# Rotation order and lattice dimension of a Ta–Te quasicrystal from ring radii

## Problem

A Ta–Te phase is periodic along one axis. Its diffraction pattern is recorded in the reciprocal plane normal to this axis. The length of a reciprocal vector is the inverse plane spacing, without a factor $2\pi$.

**Model.** The smallest rotation $R$ that maps the pattern onto itself has the angle $\theta=2\pi/n$, with $n>2$. The reflections are the integer combinations of the vectors $\mathbf b_j=R^j\mathbf b_0$, of length $q$. Both $n$ and $q$ are unknown.

**Data.** The following radii are made for the exercise and are not measurements of the real compound.

| Ring | Representative vector | Radius (nm⁻¹) |
|---|---|---|
| $r_0$ | $\mathbf b_0$ | 2.143 |
| $r_+$ | $\mathbf b_0+\mathbf b_1$ | 4.131 |
| $r_-$ | $\mathbf b_0-\mathbf b_1$ | 1.112 |
| $r_c$ | $\mathbf b_0+\mathbf b_3$ | 3.031 |

The radii have independent Gaussian errors of standard deviation $\sigma$ = 0.005 nm⁻¹, rounding included. They also share an independent calibration factor with relative standard deviation $\varepsilon$ = 0.5 %.

**Tasks.**

1. Find the dimensions $d$ in which an integer $d\times d$ matrix of order $n$ exists.
2. Estimate $\theta$ and $q$ from the first three rings.
3. Propagate the errors to first order.
4. Determine $n$, the number of indices and the matrix of $R$, and check the result against $r_c$.
5. Find the constant of the higher-dimensional lattice and its error.

## Solution

### 1. The crystallographic restriction

The order of a matrix $M$ is the smallest positive $n$ with $M^n=1$. Let $\varphi$ be Euler's function, with $\varphi(p^k)=p^{k-1}(p-1)$. For the prime factorisation $n=\prod p^k$ define

$$\psi(n)=\sum_{p^k\neq 2}\varphi(p^k).$$

**Claim.** An integer $d\times d$ matrix of order $n>2$ exists if and only if $d\ge\psi(n)$.

*Necessity.* The minimal polynomial of $M$ has rational coefficients and divides $x^n-1$. It is therefore a product of distinct cyclotomic polynomials $\Phi_{m_i}$, which are irreducible over the rationals and have degrees $\varphi(m_i)$. The order $n$ is the least common multiple of the $m_i$, so each prime power in the factorisation of $n$ occurs in that of some $m_i$.

Now $\varphi(m)$ is the product of the factors $\varphi(p^k)$ of $m$. Apart from $\varphi(2)=1$, each factor is at least 2, and a product of such numbers is at least their sum. Hence $\varphi(m)\ge\psi(m)$. Since the degree of the minimal polynomial is at most $d$,

$$d\ge\sum_i\varphi(m_i)\ge\sum_i\psi(m_i)\ge\psi(n).$$

*Sufficiency.* The companion matrix of $\Phi_{p^k}$ is an integer matrix of size $\varphi(p^k)$ and order $p^k$. Place one such block on the diagonal for each $p^k\ne2$. The resulting matrix $A$ has size $\psi(n)$ and order $n$, unless $n=2m$ with $m$ odd. In that case $A$ has the odd order $m$, and $-A$ has order $2m$. An identity block fills any remaining dimensions.

The prime powers 3 and 4 contribute 2 to $\psi$, the powers 5 and 8 contribute 4, and 7 and 9 contribute 6. Larger ones contribute at least 8. Combining powers of different primes gives:

| Smallest $d$ | Orders $n>2$ |
|---|---|
| 2 | 3, 4, 6 |
| 4 | 5, 8, 10, 12 |
| 6 | 7, 9, 14, 15, 18, 20, 24, 30 |

### 2. Inversion of the radii

Two vectors of length $q$ enclosing the angle $\theta$ have a sum of length $2q\cos(\theta/2)$ and a difference of length $2q\sin(\theta/2)$. The least-squares fit minimises

$$\sigma^2\chi^2=(r_0-q)^2+\left(r_+-2q\cos\tfrac\theta2\right)^2+\left(r_--2q\sin\tfrac\theta2\right)^2 .$$

Write $r_+=\rho\cos(\beta/2)$ and $r_-=\rho\sin(\beta/2)$. Then

$$\sigma^2\chi^2=r_0^2+\rho^2-2q\left[r_0+2\rho\cos\tfrac{\theta-\beta}{2}\right]+5q^2 .$$

At fixed $\theta$ the minimum is

$$q(\theta)=\frac{r_0+2\rho\cos\frac{\theta-\beta}{2}}{5},\qquad \chi^2(\theta)=\frac{r_0^2+\rho^2-5q(\theta)^2}{\sigma^2}.\tag{1}$$

This is smallest at $\theta=\beta$, so the estimates are

$$\hat\theta=2\arctan\frac{r_-}{r_+},\qquad \hat q=\frac{r_0+2\rho}{5},\qquad \rho=\sqrt{r_+^2+r_-^2}.$$

The data give $\rho$ = 4.278 nm⁻¹, $\hat\theta$ = 30.13° and $\hat q$ = 2.1398 nm⁻¹.

### 3. Propagation of errors

Differentiation gives

$$\delta\hat\theta=\frac{2\,(r_+\,\delta r_--r_-\,\delta r_+)}{\rho^2},\qquad \delta\hat q=\frac15\left[\delta r_0+\frac{2\,(r_+\,\delta r_++r_-\,\delta r_-)}{\rho}\right].$$

For independent errors of equal variance, each variance is $\sigma^2$ times the sum of the squared coefficients. The two coefficient vectors are orthogonal, so the estimates are uncorrelated. With $\hat n=2\pi/\hat\theta$ and $\delta\hat n=-\hat n^2\,\delta\hat\theta/2\pi$,

$$\sigma_\theta=\frac{2\sigma}{\rho},\qquad \sigma_q=\frac{\sigma}{\sqrt5},\qquad \sigma_n=\frac{\hat n^2\sigma}{\pi\rho}.$$

Thus $\sigma_\theta$ = 0.13° and $\sigma_q$ = 0.0022 nm⁻¹. The calibration factor cancels in $r_-/r_+$ and leaves $\hat n$ unchanged. It multiplies $\hat q$ and adds $\varepsilon^2$ to its relative variance.

Rounding $\hat n$ returns the true order if the error in the angle is smaller than the distance to the nearer rounding boundary,

$$\frac{2\pi}{n}-\frac{2\pi}{n+\frac12}=\frac{2\pi}{n(2n+1)} .$$

In the model $\rho=2q$, so $\sigma_\theta=\sigma/q$. A margin of three standard deviations therefore requires

$$\frac{\sigma}{q}<\frac{2\pi}{3n(2n+1)}.\tag{2}$$

### 4. Order, dimension and matrix

The data give $\hat n$ = 11.95 ± 0.05, which rounds to **$n=12$**: the pattern is dodecagonal. Condition (2) is met, since $\sigma/q$ = 0.23 % lies below the limit of 0.70 %.

Equation (1) at $\theta=2\pi/n$ compares the neighbouring integers, each with two degrees of freedom:

| $n$ | $\chi^2$ | $\psi(n)$ |
|---|---|---|
| 10 | 1919 | 4 |
| 11 | 376 | 10 |
| 12 | 1.5 | 4 |
| 13 | 332 | 12 |
| 14 | 1088 | 6 |

On an integer basis of the reflections, $R$ acts as an integer matrix of order 12. Because $\psi(12)=4$, the basis needs at least four vectors, and no lattice in two or three dimensions has this rotation.

Four vectors also suffice. Identify the plane with the complex numbers, so that $\mathbf b_j=q\zeta^j$ with $\zeta=e^{i\pi/6}$. The minimal polynomial of $\zeta$ is $\Phi_{12}(x)=x^4-x^2+1$. Hence $\mathbf b_0,\dots,\mathbf b_3$ are independent over the integers, and $\mathbf b_4=\mathbf b_2-\mathbf b_0$ reduces all further $\mathbf b_j$ to them. Acting on columns of indices, $R$ is

$$M=\begin{pmatrix}0&0&0&-1\\1&0&0&0\\0&1&0&1\\0&0&1&0\end{pmatrix}.$$

From $M^6=-1$ and $M^4=M^2-1\neq1$, its order is 12. The plane needs **$d=4$** indices, and the periodic axis adds a fifth.

With $\theta=\pi/6$ fixed, equation (1) gives $q$ = 2.1398 nm⁻¹. This estimate is linear in the radii, with coefficients $\frac15\left(1,\,2\cos\frac\theta2,\,2\sin\frac\theta2\right)$, so its variance is again $\sigma^2/5$.

The ring left out of the fit is predicted at $2q\cos(3\theta/2)=\sqrt2\,q$ = 3.026 nm⁻¹. The difference $r_c-\sqrt2\,q$ has the standard deviation $\sigma\sqrt{1+2/5}$ = 0.0059 nm⁻¹. Its value, 0.0048 nm⁻¹, is within one standard deviation of zero.

The misfit $\chi^2$ of equation (1) is plotted against the trial order $n=2\pi/\theta$, treated as continuous, with $\sigma$ = 0.005 nm⁻¹ and $q$ refitted to the first three rings at each angle. The curve has its minimum at $\hat n$ = 11.95. Only the integer $n=12$ lies near the bottom, with $\chi^2$ = 1.5, while its neighbours 11 and 13 already give 376 and 332.

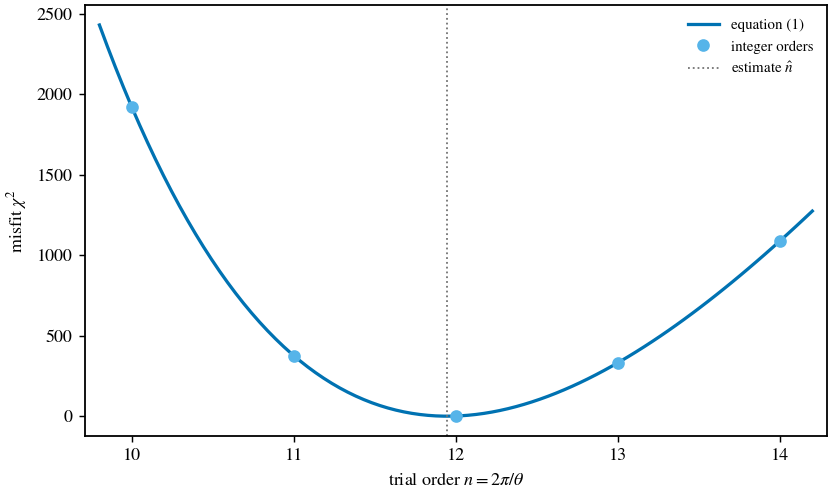

### 5. The four-dimensional lattice

The number $\zeta^5$ is also a root of $\Phi_{12}$. The vectors

$$\mathbf B_j=q\left(\cos\tfrac{j\pi}{6},\ \sin\tfrac{j\pi}{6},\ \cos\tfrac{5j\pi}{6},\ \sin\tfrac{5j\pi}{6}\right)$$

therefore obey $\mathbf B_4=\mathbf B_2-\mathbf B_0$ and project onto the $\mathbf b_j$ in the first plane. Giving the second plane the same scale $q$ is a convention. For $j,k=0,\dots,3$ the metric $G_{jk}=\mathbf B_j\cdot\mathbf B_k$ is

$$G=q^2\begin{pmatrix}2&0&1&0\\0&2&0&1\\1&0&2&0\\0&1&0&2\end{pmatrix}.$$

It is nonsingular and satisfies $M^{\mathsf T}GM=G$, so the $\mathbf B_j$ span a lattice on which $M$ is a rotation. The direct lattice has the metric $G^{-1}$, whose diagonal elements all equal $2/(3q^2)$. Its cell edge and relative error are

$$a=\sqrt{\frac23}\,\frac1q,\qquad \frac{\sigma_a}{a}=\sqrt{\frac{\sigma^2}{5q^2}+\varepsilon^2}.$$

The reading errors contribute 0.10 %, less than the 0.5 % of the calibration.

Since $\det(1+M)=1$, the vectors $\mathbf b_j+\mathbf b_{j+1}$ form another basis of the same reflections. Starting from their ring would divide $a$ by $2\cos(\pi/12)$, so the value of $a$ must be stated with its ring. Referred to the ring $r_0$, the data give

**$n=12$, $d=4$ in the plane, and $a$ = 0.3816 ± 0.0019 nm.**